## Can a chemically ordered nanoregion turn polar before the crystal around it?

I am modelling a chemically ordered nanoregion in PbSc$_{1/2}$Nb$_{1/2}$O$_3$, embedded in a chemically disordered matrix. Suppose that chemical order raises the local Curie temperature. On cooling, does the region become polar before the matrix does, however small it is? And does the answer change if the ordered region is a thin layer instead of a sphere?

## Answer

A sphere orders before the matrix if and only if its radius exceeds a threshold. A layer does so at any thickness. Both results follow from the stability of the nonpolar state.

### Premises

Let $P(\mathbf r)$ be one Cartesian component of the polarisation in an infinite crystal, with the free energy

$$
F[P]=\int\left[\tfrac12 V(\mathbf r)P^2+\tfrac12 g|\nabla P|^2+\tfrac14 bP^4\right]d^3r,\qquad g>0,\; b>0 .
$$

Here $V=a$ in the matrix and $V=a-\delta$ in the ordered region, with $\delta>0$. The coefficients $g$, $b$ and $\delta$ do not depend on temperature, and $g$ and $b$ are the same everywhere. The matrix coefficient is $a=\alpha(T-T_0)$ with $\alpha>0$, so the matrix alone loses stability at $a=0$. Electrostatic energy from bound charge, elastic coupling and random fields are left out of the model.

The question is whether $P=0$ becomes unstable at some $a>0$. Write the quadratic part of $F$ as $\tfrac12Q_a[P]$, where

$$
Q_a[P]=\int\left[g|\nabla P|^2+VP^2\right]d^3r .
$$

### Step 1: a positive solution settles stability

Suppose a function $\varphi>0$ with continuous gradient satisfies

$$
g\nabla^2\varphi=V\varphi. \tag{1}
$$

Write any perturbation that vanishes far away as $P=\varphi\chi$. Expanding the gradient gives

$$
|\nabla(\varphi\chi)|^2=\varphi^2|\nabla\chi|^2+\nabla\varphi\cdot\nabla(\varphi\chi^2).
$$

Integrate the last term by parts and use (1). It contributes $-\int VP^2\,d^3r$ to $\int g|\nabla P|^2\,d^3r$, which cancels the potential term in $Q_a$:

$$
Q_a[P]=\int g\varphi^2|\nabla\chi|^2\,d^3r\ \ge 0. \tag{2}
$$

Perturbations with finite $\int(P^2+|\nabla P|^2)\,d^3r$ are limits of those that vanish far away, so $Q_a\ge0$ holds for them too.

Now let (1) have a positive, exponentially decaying solution at $a=a_{\rm loc}$. Changing $a$ adds a simple term:

$$
Q_a[P]=Q_{a_{\rm loc}}[P]+(a-a_{\rm loc})\int P^2\,d^3r .
$$

- For $a>a_{\rm loc}$, $Q_a>0$ for every nonzero $P$. Since $b>0$, the state $P=0$ is the global minimum.
- For $a<a_{\rm loc}$, take $P=\varepsilon\varphi$. Setting $\chi=1$ in (2) gives $Q_{a_{\rm loc}}[\varphi]=0$, so
$$
F=\tfrac12\varepsilon^2(a-a_{\rm loc})\int\varphi^2d^3r+\tfrac14\varepsilon^4b\int\varphi^4d^3r ,
$$
which is negative for small enough $\varepsilon$. The nonpolar state is unstable.

Thus $a_{\rm loc}$ marks the transition. The order is local in a definite sense: for $0<a<a_{\rm loc}$, any state with $F<0$ obeys $a\int P^2\,d^3r<\delta\int_{\rm region}P^2\,d^3r$. More than a fraction $a/\delta$ of $\int P^2\,d^3r$ therefore lies inside the ordered region.

### Step 2: the sphere

Let the region be $r<R$. For a spherically symmetric $\varphi=u(r)/r$, equation (1) becomes $gu''=Vu$, with $u(0)=0$ so that $\varphi$ is finite at the centre. If $a\ge\delta$, then $V\ge0$ everywhere and $P=0$ is stable, so take $0<a<\delta$ and define

$$
k^2=\frac{\delta-a}{g},\qquad \kappa^2=\frac ag .
$$

The solution is $u=\sin kr$ inside and $u=Ce^{-\kappa r}$ outside. Because $V$ has only a finite jump, $\varphi$ and $\varphi'$ are continuous at $R$, and so is $u'/u$:

$$
\boxed{k\cot(kR)=-\kappa} \tag{3}
$$

Positivity of $\varphi$ requires $kR<\pi$, and the negative right-hand side requires $kR>\pi/2$. Set

$$
\theta=kR,\qquad S=R\sqrt{\delta/g},\qquad \kappa R=\sqrt{S^2-\theta^2}.
$$

Squaring (3) gives $\theta^2\cot^2\theta+\theta^2=S^2$, which is

$$
\frac{\theta}{\sin\theta}=S,\qquad \frac{\pi}{2}<\theta<\pi. \tag{4}
$$

In this interval $\cot\theta<0$, so squaring has introduced no false root. The derivative of the left side is $(\sin\theta-\theta\cos\theta)/\sin^2\theta>0$, so the left side rises steadily from $\pi/2$ to infinity. There is one root if $S>\pi/2$ and none otherwise.

From $a=\delta-g\theta^2/R^2=\delta(1-\theta^2/S^2)$ and (4),

$$
a_{\rm loc}=\delta\cos^2\theta. \tag{5}
$$

**Below the threshold.** The absence of a decaying solution must still be shown to mean stability. Let $S\le\pi/2$ and set $a=0$. With $q=\sqrt{\delta/g}$, equation (1) has the solution

$$
u=\sin qr\ \ (r<R),\qquad u=\sin S+q\cos S\,(r-R)\ \ (r>R).
$$

Since $\cos S\ge0$, this $u$ is positive for all $r>0$. Step 1 then gives $Q_0\ge0$, hence $Q_a=Q_0+a\int P^2\,d^3r>0$ for every $a>0$ and nonzero $P$. The sphere therefore orders before the matrix if and only if

$$
\boxed{\frac{\delta R^2}{g}>\frac{\pi^2}{4}},\qquad\text{or}\qquad R>R_c=\frac{\pi}{2}\sqrt{\frac g\delta}. \tag{6}
$$

### Step 3: the layer

Let the region be $|x|<w/2$, infinite in the other two directions. Take $\varphi$ to depend on $x$ alone and count $F$ per unit area when testing the instability. The even positive solution is $\cos kx$ inside and proportional to $e^{-\kappa|x|}$ outside. Continuity of $\varphi'/\varphi$ at $x=w/2$ gives

$$
k\tan\frac{kw}{2}=\kappa. \tag{7}
$$

With $\eta=kw/2$ and $s=(w/2)\sqrt{\delta/g}$, the same squaring yields

$$
\frac{\eta}{\cos\eta}=s,\qquad a_{\rm loc}=\delta\sin^2\eta,\qquad 0<\eta<\frac{\pi}{2}. \tag{8}
$$

Now the left side rises from zero to infinity, so a root exists for every $s>0$. There is no threshold. For a weak layer, $\delta w^2/g\ll1$, we have $\eta\to s$ and $\sin^2\eta\to s^2$, so to leading order

$$
\boxed{a_{\rm loc}\simeq\frac{\delta^2w^2}{4g}}. \tag{9}
$$

The difference comes from the centre. In the sphere, $u$ starts from zero and must bend through more than a quarter wave before it can join a decaying tail. In the layer, $\varphi$ starts flat, so any bending towards the axis gives it the slope that a decaying tail needs.

A layer and a sphere with the same $\delta$ and $g$ are compared in the plot, which shows the value of $a/\delta$ at which the nonpolar state loses stability against the scaled half-thickness $s$ or radius $S$. The layer's curve rises from the origin, while the sphere's stays at zero, the matrix's own transition, up to $S=\pi/2$. Beyond this threshold the sphere also orders before the matrix, but at a smaller $a$ than a layer whose half-thickness equals its radius.

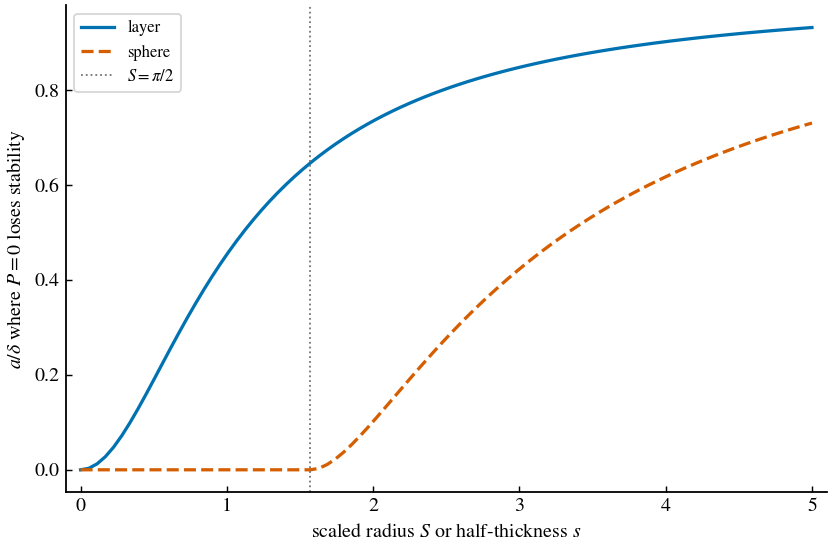

### Numerical illustration: an ordered sphere in PbSc$_{1/2}$Nb$_{1/2}$O$_3$

All parameters here are assumed, including the premise that chemical order raises the Curie temperature. The results belong to this model, not to measurements on the compound. Write $\delta=\alpha\,\Delta T$, where $\Delta T$ is the amount by which the Curie temperature of a uniform ordered crystal would exceed $T_0$.

| Assumed parameter | Value |
|---|---|
| $\alpha$ | 10⁶ J m C⁻² K⁻¹ |
| $g$ | 10⁻¹⁰ J m³ C⁻² |
| $\Delta T$ | 40 K |
| $R$ | 4 nm |

1. The shift of the coefficient is $\delta=\alpha\,\Delta T=$ 4.00 × 10⁷ J m C⁻².
2. Equation (6) gives a threshold radius $R_c=$ 2.48 nm. The assumed radius is larger, so the region orders before the matrix.
3. The size parameter is $S=$ 2.53, and the root of (4) is $\theta=$ 2.14 rad.
4. Dividing (5) by $\alpha$ gives the local transition temperature:

$$
T_{\rm loc}-T_0=\Delta T\cos^2\theta .
$$

The region turns polar 11.5 K above $T_0$, which is less than the full $\Delta T$ because the polarisation has to decay into the nonpolar matrix. At that temperature the decay length in the matrix is $1/\kappa=$ 2.95 nm. With the other parameters unchanged, a sphere of radius below $R_c$ would stay nonpolar at every temperature above $T_0$.